# Scan-rate delay of suppressor breakdown

Dear colleague,

When you sweep a suppressed copper electrode through its breakdown threshold, the surface activates late, because the few bare sites present at the threshold need time to multiply. The delay in potential grows as the square root of the scan rate, provided that it is small compared with the Tafel scale $1/b$. Below I first misuse this law at your scan rate of 10 mV/s, then repair it.

## The model and its conventions

I count the overpotential $\eta$ as positive in the cathodic direction, so that a larger $\eta$ means faster copper deposition. It is the overpotential at the interface itself, with no ohmic part. Let $u$ be the bare fraction of the surface and $1-u$ the fraction covered by suppressor. The premises are these:

- Metal deposits on bare sites alone, with mean current density $j = j_0 e^{b\eta}u$, where $b=\alpha_c F/(RT)$ and $\alpha_c$ is the cathodic transfer coefficient.
- Suppressor adsorbs on bare sites at the rate $kC$ per site, with $C$ its constant concentration at the surface.
- Deposition removes suppressor at the rate $\kappa j(1-u)$, with constant $\kappa$.

The balance of bare sites is then

$$\frac{du}{dt}=\kappa j_0e^{b\eta}\,u(1-u)-kC\,u .$$

For $u\ll1$ the factor $1-u$ is replaced by 1. The bare fraction shrinks while $\kappa j_0e^{b\eta}<kC$ and grows when the inequality is reversed. The threshold $\eta_c$ is therefore fixed by $\kappa j_0e^{b\eta_c}=kC$.

Let the ramp be $\eta=\eta_c+st$ with $s>0$, so that $t=0$ at the threshold. Then

$$\frac{d\ln u}{dt}=kC\left(e^{bst}-1\right). \qquad (1)$$

The bare fraction at $t=0$ is $u_c$. Activation is detected when $u$ reaches $u_d$, with $u_c<u_d\ll1$. The delay in potential is $\delta=st_d$, where $t_d$ is the time of detection.

For numbers I use a model copper bath at 298 K, the same bath for every sweep. Its assumed parameters are $\alpha_c=$ 0.5, $kC=$ 0.1 s⁻¹, $u_c=$ 0.0001 and $u_d=$ 0.02. They give a Tafel scale $1/b=$ 51.4 mV (for a factor $e$ in current) and $\ln(u_d/u_c)=$ 5.30. All delays below belong to this model bath.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

Close to the threshold, $e^{bst}-1$ equals $bst$ to first order. Equation (1) becomes

$$\frac{d\ln u}{dt}=kC\,bst. \qquad (2)$$

Integration from $t=0$ to $t_d$ gives

$$\ln\frac{u_d}{u_c}=\tfrac12\,kC\,bs\,t_d^2 ,$$

and multiplication of $t_d$ by $s$ gives

$$\delta_{\text{root}}=\sqrt{\frac{2s\ln(u_d/u_c)}{b\,kC}} . \qquad (3)$$

At 10 mV/s this yields a delay of 233 mV. **Wrong answer: 233 mV.**

## The symptom

Multiply the answer by $b$. The result is $b\delta_{\text{root}}=$ 4.54, whereas the expansion behind equation (2) required $bst\ll1$ up to the moment of detection. The answer contradicts its own premise.

A second check shows how much this matters. Put the wrong delay back into equation (1), without expanding the exponential. At the instant when the attempt claims $u=$ 0.02, equation (1) returns $u=$ 5.1 × 10¹⁵. A bare fraction cannot exceed 1, so the surface must have passed the detection level, and left the range of the linear equation, before that instant.

## The faulty line

The faulty line is equation (2), used over the whole interval from threshold to detection. It replaces an exponentially rising growth rate by its tangent at the threshold. For $t>0$ the tangent lies below the curve, so the attempt makes the bare sites multiply too slowly and the delay too long.

The algebra from (2) to (3) is sound. What is missing is the condition $b\delta\ll1$.

## The mended derivation

Keep the exponential and integrate equation (1) as it stands:

$$\ln\frac{u_d}{u_c}=kC\left[\frac{e^{bst_d}-1}{bs}-t_d\right].$$

Now define the scaled delay $x$ and the scaled scan rate $\Lambda$,

$$x=b\delta=bst_d,\qquad \Lambda=\frac{bs}{kC}\ln\frac{u_d}{u_c}.$$

Multiplication of the integrated equation by $bs/(kC)$ gives the mended law:

$$\boxed{\,e^{x}-1-x=\Lambda,\qquad \delta=\frac{x}{b}\,} \qquad (4)$$

The left side rises steadily from 0 to infinity for $x>0$, so each $\Lambda>0$ has one positive solution.

**Slow scans.** Write $a=\sqrt{2\Lambda}$, which is the scaled delay of the root law. Expanding (4) in powers of $a$ gives

$$x=a-\frac{a^2}{6}+\frac{a^3}{36}-\dots$$

The first term is equation (3). The ratio of the root law to the mended delay is $a/x=1+a/6$ through second order in $a$, so the leading relative excess of the root law is $a/6$.

**Any scan rate.** The power series of $e^x-1-x$ starts with $x^2/2$, and its further terms are positive for $x>0$. Hence $x^2/2<\Lambda$, or $x<\sqrt{2\Lambda}$. The root law overestimates the delay at every positive scan rate.

**Fast scans.** Rewrite (4) as

$$x=\ln(1+\Lambda+x). \qquad (5)$$

Together with $0<x<\sqrt{2\Lambda}$ this places $x$ between $\ln(1+\Lambda)$ and $\ln(1+\Lambda+\sqrt{2\Lambda})$. For large $\Lambda$ the delay therefore grows as the logarithm of the scan rate, no longer as its root.

The root law (3) and the mended law (4) nearly agree at slow scans, but separate clearly as the delay reaches and passes the Tafel scale $1/b$. Both delays are plotted against the scan rate for the model bath, with $T=$ 298 K, $\alpha_c=$ 0.5, $kC=$ 0.1 s⁻¹, $u_c=$ 0.0001 and $u_d=$ 0.02 held fixed. On the logarithmic axes the root law is a straight line, while the mended delay bends away below it.

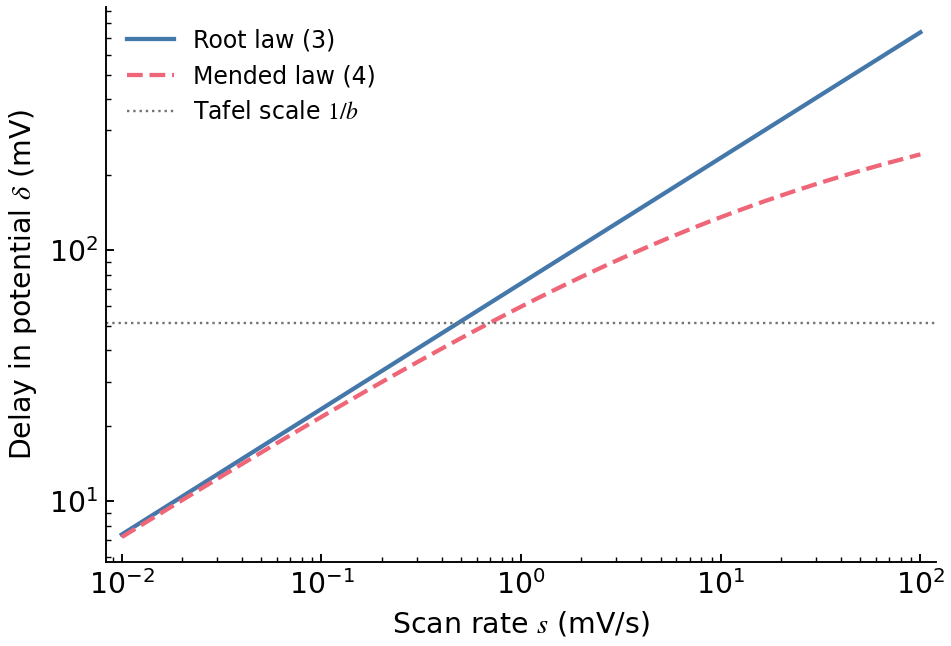

Equation (5) also serves for hand calculation. Insert a trial $x\ge0$ on the right, and take the left side as the next trial. The slope of the right side is $1/(1+\Lambda+x)$, which is at most $1/(1+\Lambda)<1$, so the trials converge.

## The error at your scan rate

At 10 mV/s the model bath has $\Lambda=$ 10.3. Starting from $\ln(1+\Lambda)$, the trials run 2.426, 2.620, 2.635, 2.636, and the solution of (4) is $x=$ 2.636. This gives

| Quantity | Root law (wrong here) | Mended law |
|---|---:|---:|
| Delay in potential (mV) | 233 | 135 |
| Delay in time (s) | 23.3 | 13.5 |

**The mended delay is 135 mV. The slip adds 97.9 mV, an excess of 72.3 % over the mended value.**

You may ask whether the discarded factor $1-u$ could make up the difference. It can't, and a bound shows this. Until detection, $1-u$ lies between $1-u_d$ and 1. The upper limit gives the fastest growth and hence the delay in (4). The lower limit gives the slowest growth and hence the longest possible delay, $x_+/b$, where $x_+$ is the positive solution of

$$(1-u_d)(e^{x_+}-1)-x_+=\Lambda .$$

For the model bath $x_+/b$ exceeds the mended delay by 1.04 mV. The full balance thus moves the delay by no more than this, which is less than a twentieth of the error made by the slip.

The slip also spoils a fit. Suppose you measured the mended delay and extracted the adsorption rate from the root law, as $kC=2s\ln(u_d/u_c)/(b\delta^2)$. You would obtain 0.297 s⁻¹ instead of the assumed 0.1 s⁻¹, too large by a factor of 2.97.

## What to expect in the hysteresis

Let $\eta_r$ be the overpotential at which $u$ falls back to $u_d$ on the return sweep. The width of the loop, measured at this bare fraction, is

$$\Delta\eta=(\eta_c+\delta)-\eta_r=\delta+(\eta_c-\eta_r).$$

The forward delay is thus an additive part of the hysteresis. This part grows as $\sqrt s$ while $b\delta\ll1$. The second part belongs to the return sweep, and equation (4) does not determine it.

To see where the root law bends, take the local exponent $n=d\ln\delta/d\ln s$ at fixed bath parameters. Differentiating (4) gives $dx/d\Lambda=1/(e^x-1)$, and since $\Lambda$ is proportional to $s$,

$$n=\frac{\Lambda}{x(e^x-1)}=\frac1x-\frac1{e^x-1}=\frac12+\frac1x-\frac12\coth\frac x2 .$$

This tends to $1/2$ as $x\to0$. For $x>0$ it is smaller than $1/2$, because $\tanh(x/2)<x/2$. Four scan rates in the same model bath give:

| $s$ (mV/s) | Root law (mV) | Mended law (mV) | Excess (%) | Exponent $n$ |
|---:|---:|---:|---:|---:|
| 0.01 | 7.38 | 7.20 | 2.39 | 0.488 |
| 0.1 | 23.3 | 21.7 | 7.56 | 0.465 |
| 1 | 73.8 | 59.6 | 23.7 | 0.405 |
| 10 | 233 | 135 | 72.3 | 0.302 |

If you want to keep the root law, choose the scan rate to suit it. Setting the leading excess $a/6$ equal to a tolerance $\varepsilon$ gives

$$s_\varepsilon=\frac{18\,\varepsilon^2\,kC}{b\ln(u_d/u_c)} .$$

For $\varepsilon=$ 5 % the model bath requires a scan rate of 0.0436 mV/s. At your 10 mV/s, use equation (4).